The isothermal base in the image series for a thinned die

A point source of power Q sits on the insulated top face of a die of thickness t and thermal conductivity k. If the base of the die is held at the temperature of the heat sink, the top face at distance r from the source is warmer than the sink by

T₀(r) = [Q/(2πk)] [1/r + 2 Σₙ (−1)ⁿ/√(r² + (2nt)²)],   (1)

with n = 1, 2, 3, … For a source much smaller than t the sum lowers the thermal resistance below its half-space value by

R_img = (ln 2)/(2πkt).   (2)

The assumption examined here is the isothermal base. It is replaced by a bond of finite conductance, and every other premise is kept.

On "die": the premises that stay.

The die is a slab 0 ≤ z ≤ t, unbounded sideways, with z measured downward from the top face. Conduction is steady and obeys Fourier's law with a constant, isotropic k. No heat is generated inside, so the rise T above the sink temperature satisfies Laplace's equation; T vanishes far from the source. Heat enters with uniform flux Q/(πa²) through a disc of radius a on the top face, and the rest of that face is insulated. A point source is the limit a → 0 at fixed Q. The resistance R is the rise averaged over the disc, divided by Q. Integrals without stated limits run from 0 to ∞.

On "isothermal": which quantity is set to zero.

Let a bond with uniform conductance h per unit area, and with no lateral conduction, join the base to an isothermal sink. The flux leaving the die crosses the bond, so −k ∂T/∂z = hT at z = t, or

T + ℓ ∂T/∂z = 0 at z = t,   ℓ = k/h.   (3)

The length ℓ is the thickness of die material that has the same resistance per unit area as the bond. The ratio β = ℓ/t compares the bond's resistance per unit area, 1/h, with the die's, t/k. An isothermal base is the case β = 0.

On the solution that precedes the images.

Use the Hankel pair θ(λ, z) = ∫ T(r, z) J₀(λr) r dr and T(r, z) = ∫ θ(λ, z) J₀(λr) λ dλ, where J₀ and J₁ denote Bessel functions and λ is a lateral wavenumber. The flux through the disc has the transform [Q/(2π)] S(λa), with S(y) = 2J₁(y)/y. The same function S(λa) is the average of J₀(λr) over the disc.

Laplace's equation becomes ∂²θ/∂z² = λ²θ. The solution that obeys (3) is

θ = C [sinh λ(t − z) + λℓ cosh λ(t − z)].

Write u = λt, so that λℓ = βu. Setting −k ∂θ/∂z at z = 0 equal to the transformed flux gives

C = Q S(λa)/[2πkλ (cosh u + βu sinh u)].   (4)

The rise of the top face is therefore

T(r) = [Q/(2πk)] ∫ S(λa) G J₀(λr) dλ,   G = (tanh u + βu)/(1 + βu tanh u).   (5)

The factor G carries the whole effect of the base. It tends to 1 as t → ∞, which is the half-space.

On "alternating": where the assumption enters.

Writing the hyperbolic functions as exponentials turns G into a geometric series:

G = [1 + ρ exp(−2u)]/[1 − ρ exp(−2u)] = 1 + 2 Σₙ ρⁿ exp(−2nλt),   ρ = (λℓ − 1)/(λℓ + 1).   (6)

The series converges for u > 0 because |ρ| ≤ 1. Each power of ρ stands for one reflection at the base. For a point source S = 1, and the Lipschitz integral

∫ exp(−λd) J₀(λr) dλ = 1/√(r² + d²)

turns an exponential into the field of a point image at distance d from the top face.

The assumption enters at this step. For ℓ = 0 the factor ρ equals −1 at every wavenumber, so ρⁿ = (−1)ⁿ can be taken out of the integral. The nth term becomes a pair of point images at z = ±2nt, and (1) follows. Integration term by term is allowed, since the remainder after N terms is at most 2 exp[−2(N + 1)λt] in magnitude and its integral over λ tends to zero. At r = 0 the image terms in the bracket of (1) add up to (1/t) Σₙ (−1)ⁿ/n = −(ln 2)/t, which gives (2).

For ℓ > 0 the factor ρ runs from −1 at small λ, through zero at λ = 1/ℓ, to +1 at large λ. The bond thus reflects slow lateral variations as an isothermal face does and rapid ones as an insulated face does.

On what becomes of an image.

The reflection factor can be written as a superposition of exponentials:

ρ = 1 − 2/(1 + λℓ) = 1 − (2/ℓ) ∫ exp(−s/ℓ) exp(−λs) ds.

Each image of the first pair therefore becomes a point source of strength +1 at distance 2t, together with a line of sinks that starts there and runs away from the die. At distance s along this line the strength per unit length is −(2/ℓ) exp(−s/ℓ).

The total strength of point and line is −1, the first moment in s is −2ℓ, and the second moment is −4ℓ². A single sink of strength −1 placed at s = 2ℓ has the same three values. The third moments differ, being −12ℓ³ and −8ℓ³. In terms of ρ,

ρ = −exp(−2λℓ) + (2/3)(λℓ)³ + O((λℓ)⁴).   (7)

Through second order in ℓ the product ρ exp(−2λt) in (6) equals −exp[−2λ(t + ℓ)]. To that order each wavenumber sees an isothermal base at depth t + ℓ.

On "resistance": the correction as one integral.

Averaging (5) over the disc supplies a second factor S, so R = [1/(2πk)] ∫ S² G dλ. With G = 1 and the Weber–Schafheitlin integral ∫ [J₁(y)/y]² dy = 4/(3π), this is the half-space resistance R_hs = 8/(3π²ka). The gain from the base is

R_hs − R = [1/(2πkt)] ∫ S²(ua/t) (1 − G) du.   (8)

Since |S| ≤ 1 and 1 − G decays exponentially in u, the limit a/t → 0 at fixed β may be taken inside the integral, where it sets S = 1. This is the small-source limit, used below unless the disc is mentioned.

Introduce w = u tanh u. Subtracting the isothermal factor tanh u from G gives

G − tanh u = βu sech²u/(1 + βw).

The function 1 − tanh u has the antiderivative u − ln cosh u, so its integral is ln 2. Equation (8) then becomes

R = R_hs − R_img + δR,   δR = D(β)/(2πkt),

D(β) = β ∫ u sech²u/(1 + βw) du.   (9)

The integrand is positive and β/(1 + βw) increases with β. A bond therefore raises the resistance, and a poorer bond raises it more.

On three integrals that the expansion needs.

Define M₀, M₁ and M₂ as the integrals of u sech²u multiplied by 1, w and w². Each yields to an integration by parts whose boundary terms vanish.

For M₀, use sech²u = −d(1 − tanh u)/du:

M₀ = ∫ (1 − tanh u) du = ln 2.

For M₁, use tanh u sech²u = −(1/2) d(sech²u)/du:

M₁ = ∫ u² tanh u sech²u du = ∫ u sech²u du = ln 2.

For M₂, use tanh²u sech²u = −(1/3) d(1 − tanh³u)/du, and then 1 − tanh³u = (1 − tanh u) + tanh u sech²u:

M₂ = ∫ u² (1 − tanh³u) du = ∫ u² (1 − tanh u) du + M₁.

The series 1 − tanh u = 2 Σₙ (−1)ⁿ⁺¹ exp(−2nu) evaluates the remaining integral, with ζ the Riemann zeta function:

∫ u² (1 − tanh u) du = (1/2) Σₙ (−1)ⁿ⁺¹/n³ = 3ζ(3)/8.   (10)

Hence M₂ = ln 2 + 3ζ(3)/8.

On the first correction.

For βw > 0 the factor 1/(1 + βw) lies between 1 − βw and 1. With M₀ = M₁ = ln 2, equation (9) gives

β(1 − β) ln 2 < D(β) < β ln 2.

So D = β ln 2 + O(β²), and the first correction to the resistance is

δR₁ = β R_img = (ln 2)/(2πht²).   (11)

It is an upper bound on δR for every β > 0. To first order the bond takes back the fraction β of the gain (2). The condition for using (2) to a small relative error is thus ℓ ≪ t, or ht/k ≫ 1. Thinning at fixed bond works against this condition: R_img grows as 1/t, while δR₁ grows as 1/t².

On why k has dropped out of (11).

By (4), the flux q(r) through an isothermal base under a point source has the transform Q/(2π cosh u), which does not contain k. Its value at λ = 0 shows that q integrates to Q over the base. Parseval's theorem for the Hankel transform gives

∫ q² 2πr dr = [Q²/(2πt²)] ∫ u sech²u du = Q² (ln 2)/(2πt²).

Comparison with (11) shows that

Q δR₁ = ∫ (q/h)(q/Q) 2πr dr.

To first order the bond lifts the base locally by q/h. The source warms by the average of that lift, weighted by the share q/Q of the heat that passes through each element of the base. Equivalently δR₁ = 1/(hA), with the effective area A = 2πt²/ln 2 = 9.06 t². This is the area of a circle of radius 1.70 t, set by the thickness and independent of the size of the small source.

On "t + ℓ": a lower bound and its error.

The following identity is verified by multiplying through by 1 + βw:

1/(1 + βw) = 1/(1 + β) − β(w − 1)/(1 + β)² + β²(w − 1)²/[(1 + β)²(1 + βw)].

Insert it in (9). The first term gives β(ln 2)/(1 + β). The second integrates to zero because M₁ = M₀. The third is positive, and dropping its factor 1/(1 + βw) bounds it by means of M₂ − 2M₁ + M₀ = 3ζ(3)/8. Therefore

δR = δR₁/(1 + β) + E,   0 < E < 3ζ(3)ℓ³/[16πkt²(t + ℓ)²].   (12)

Since R_img − δR₁/(1 + β) = R_img/(1 + β), the resistance is

R = R_hs − (ln 2)/[2πk(t + ℓ)] + E.   (13)

Replacing t by t + ℓ in (2) thus accounts for the bond through second order in β, as (7) indicated for each wavenumber. In the small-source limit this replacement underestimates R for every β > 0, by less than the bound in (12).

On "much smaller than t": keeping the source size apart.

Averaging the inequality J₀(λr) ≥ 1 − (λr)²/4 over the disc gives S(y) ≥ 1 − y²/8. Together with S² ≥ 2S − 1 this yields 0 ≤ 1 − S² ≤ y²/4, where y = ua/t. By (8) and (10), a finite disc lowers the isothermal gain R_img by at most

3ζ(3)a²/(64πkt³).   (14)

An integration by parts gives ∫ u³ sech²u du = 9ζ(3)/8, three times the value in (10). The disc therefore lowers the bond correction δR by at most

9ζ(3)a²/(64πht⁴).   (15)

Relative to R_img and δR₁ respectively, both bounds are of order (a/t)².

On the size of the correction in a thinned laser driver.

Represent an output transistor of a laser driver on a thinned InP substrate by a model die with an assumed conductivity k = 70 W/(m K), an assumed bond conductance h = 2 × 10⁶ W/(m² K) and an assumed source radius a = 5 µm. Take t = 100 µm and Q = 50 mW. All results below belong to this model and are not measured properties of InP.

The bond length is ℓ = 35.0 µm, so β = 0.35. The half-space resistance is R_hs = 772.0 K/W, and an isothermal base would lower it by R_img = 15.76 K/W.

The first correction (11) is δR₁ = 5.52 K/W. The bounds (12) place δR between 4.09 and 4.33 K/W, and numerical integration of (9) gives δR = 4.24 K/W. The first-order value is thus 30 % too high, and the value from the replacement t → t + ℓ is 3.7 % too low. The source-size bounds (14) and (15) are 0.0064 and 0.0067 K/W, each less than a hundredth of δR.

The bond cancels 27 % of the image correction. The mean rise of the source goes from 37.81 K to 38.02 K, a change of 0.56 %. The two percentages differ because R_hs, which does not depend on the base, is 49 times as large as R_img.

On "thinner is cooler": the sign of the gain.

Equation (2) makes the gain grow steadily as t falls. With a bond, the integrand of (8) contains

1 − G = (1 − tanh u)(1 − βu)/(1 + βw),

which is positive for λℓ < 1 and negative for λℓ > 1. Thinning extends the range of wavenumbers that reach the base, roughly λ < 1/t, into the negative part. At fixed ℓ, substituting t = ℓ/β in (9) gives

R_hs − R = P(β)/(2πkℓ),   P(β) = β [ln 2 − D(β)].

Differentiating under the integral,

P′ = ln 2 − ∫ u sech²u β(2 + βw)/(1 + βw)² du,

P″ = −2 ∫ u sech²u/(1 + βw)³ du < 0.

So P is concave and leaves the origin with slope ln 2. As β → ∞ the function D grows without bound, because βu sech²u/(1 + βw) increases toward sech²u/tanh u, whose integral diverges at u = 0. It follows that P has one maximum and one positive zero.

Solving P′ = 0 numerically gives β = 1.11 and P = 0.297. The resistance of a small source is therefore least at t = 0.903 ℓ, where the gain is 0.0472 h/k². Solving D = ln 2 gives β = 2.62; below the thickness t = 0.382 ℓ the small source runs hotter than it would on a half-space. For the model these two thicknesses are 31.6 µm and 13.4 µm, and the greatest gain is 19.28 K/W.

The table lists the model's resistances in K/W. The gain R_img − δR is the small-source value, and the last column is the gain from (8) with the disc retained.

t (µm) | β | R_img | δR₁ | δR | gain | gain, disc
200 | 0.175 | 7.88 | 1.38 | 1.19 | 6.69 | 6.69
100 | 0.350 | 15.76 | 5.52 | 4.24 | 11.52 | 11.51
50 | 0.700 | 31.52 | 22.06 | 14.25 | 17.27 | 17.27
30 | 1.17 | 52.53 | 61.29 | 33.29 | 19.25 | 19.30
20 | 1.75 | 78.80 | 137.90 | 63.50 | 15.29 | 15.60

In both of the last two columns the gain falls in the final step of thinning. In the last two rows β exceeds 1, so δR₁ exceeds R_img, and the first-order gain R_img − δR₁ has the wrong sign.

Solving P′ = 0 and D = ln 2 located the maximum and the zero of the small-source gain, and the figure shows both on the curve of R_img − δR against t, at fixed k = 70 W/(m K) and ℓ = 35.0 µm. As the die is thinned, this gain peaks at t = 31.6 µm and turns negative below 13.4 µm, while the isothermal gain (2) keeps growing as 1/t. The replacement t → t + ℓ follows the full result closely for t ≫ ℓ, but it always overestimates the gain and has no maximum.

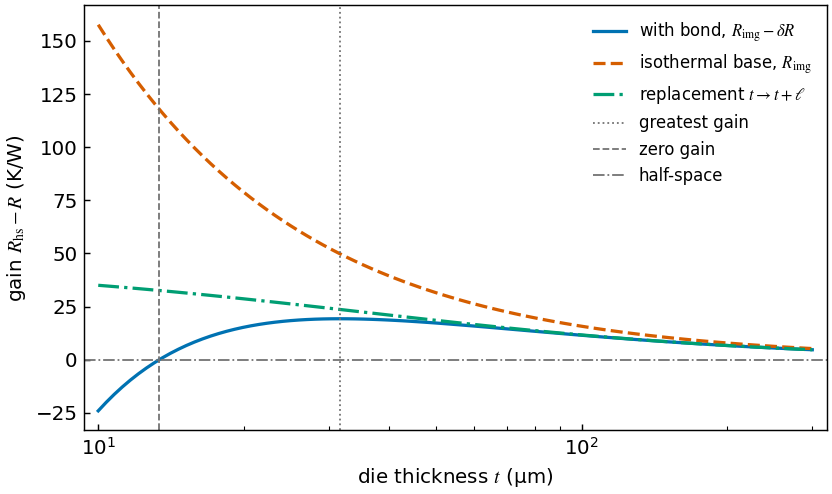

On "T(r)": the correction at a neighbouring device.

The first-order part of G − tanh u is βu sech²u, which equals ℓ ∂(tanh λt)/∂t. The first correction to the point-source field is therefore ℓ times the derivative of (1) with respect to t:

δT₁(r) = [Qℓ/(2πk)] Σₙ (−1)ⁿ⁺¹ 8n²t/(r² + 4n²t²)^(3/2).   (16)

At r = 0 this reduces to Q δR₁.

To find the field far from the source, expand T in the functions cos(μₘz/t), with m = 1, 2, 3, … They have zero slope at the top face and obey (3) when μₘ tan μₘ = 1/β. They are orthogonal on 0 ≤ z ≤ t, with squared norm Nₘ = (t/2)[1 + sin(2μₘ)/(2μₘ)]. Projected on one of them, the conduction equation becomes the two-dimensional modified Helmholtz equation with decay constant μₘ/t and a point source of strength Q/(kNₘ). Its decaying solution is proportional to the modified Bessel function K₀, and the sum on the top face is

T(r) = [Q/(2πk)] Σₘ K₀(μₘr/t)/Nₘ.   (17)

At large r the smallest root dominates, and the field decays exponentially over the length t/μ₁. An isothermal base has μ₁ = π/2, while a bond gives μ₁ < π/2. In the model μ₁ = 1.179, and the decay length grows from 63.7 µm to 84.8 µm.

The ratio T/T₀ consequently grows at large r in proportion to exp[(π/2 − μ₁)r/t]. The root condition gives μ₁ = (π/2)(1 − β) + O(β²), so the exponent is πℓr/(2t²) to first order. Equation (16) linearises this exponential, and its use as a small relative correction requires ℓr ≪ t² as well as ℓ ≪ t.

For the model with t = 100 µm, the rises per unit power of a point source, in K/W, are:

r (µm) | T₀/Q | (T₀ + δT₁)/Q | T/Q | T/T₀
100 | 9.11 | 12.6 | 12.1 | 1.32
200 | 1.34 | 2.57 | 2.59 | 1.93
400 | 0.0417 | 0.126 | 0.176 | 4.23

Across these distances the added rise T − T₀ falls while the ratio T/T₀ grows. The bond that raises the model source's own temperature rise by 0.56 % raises the rise it causes two die thicknesses away by 93 %.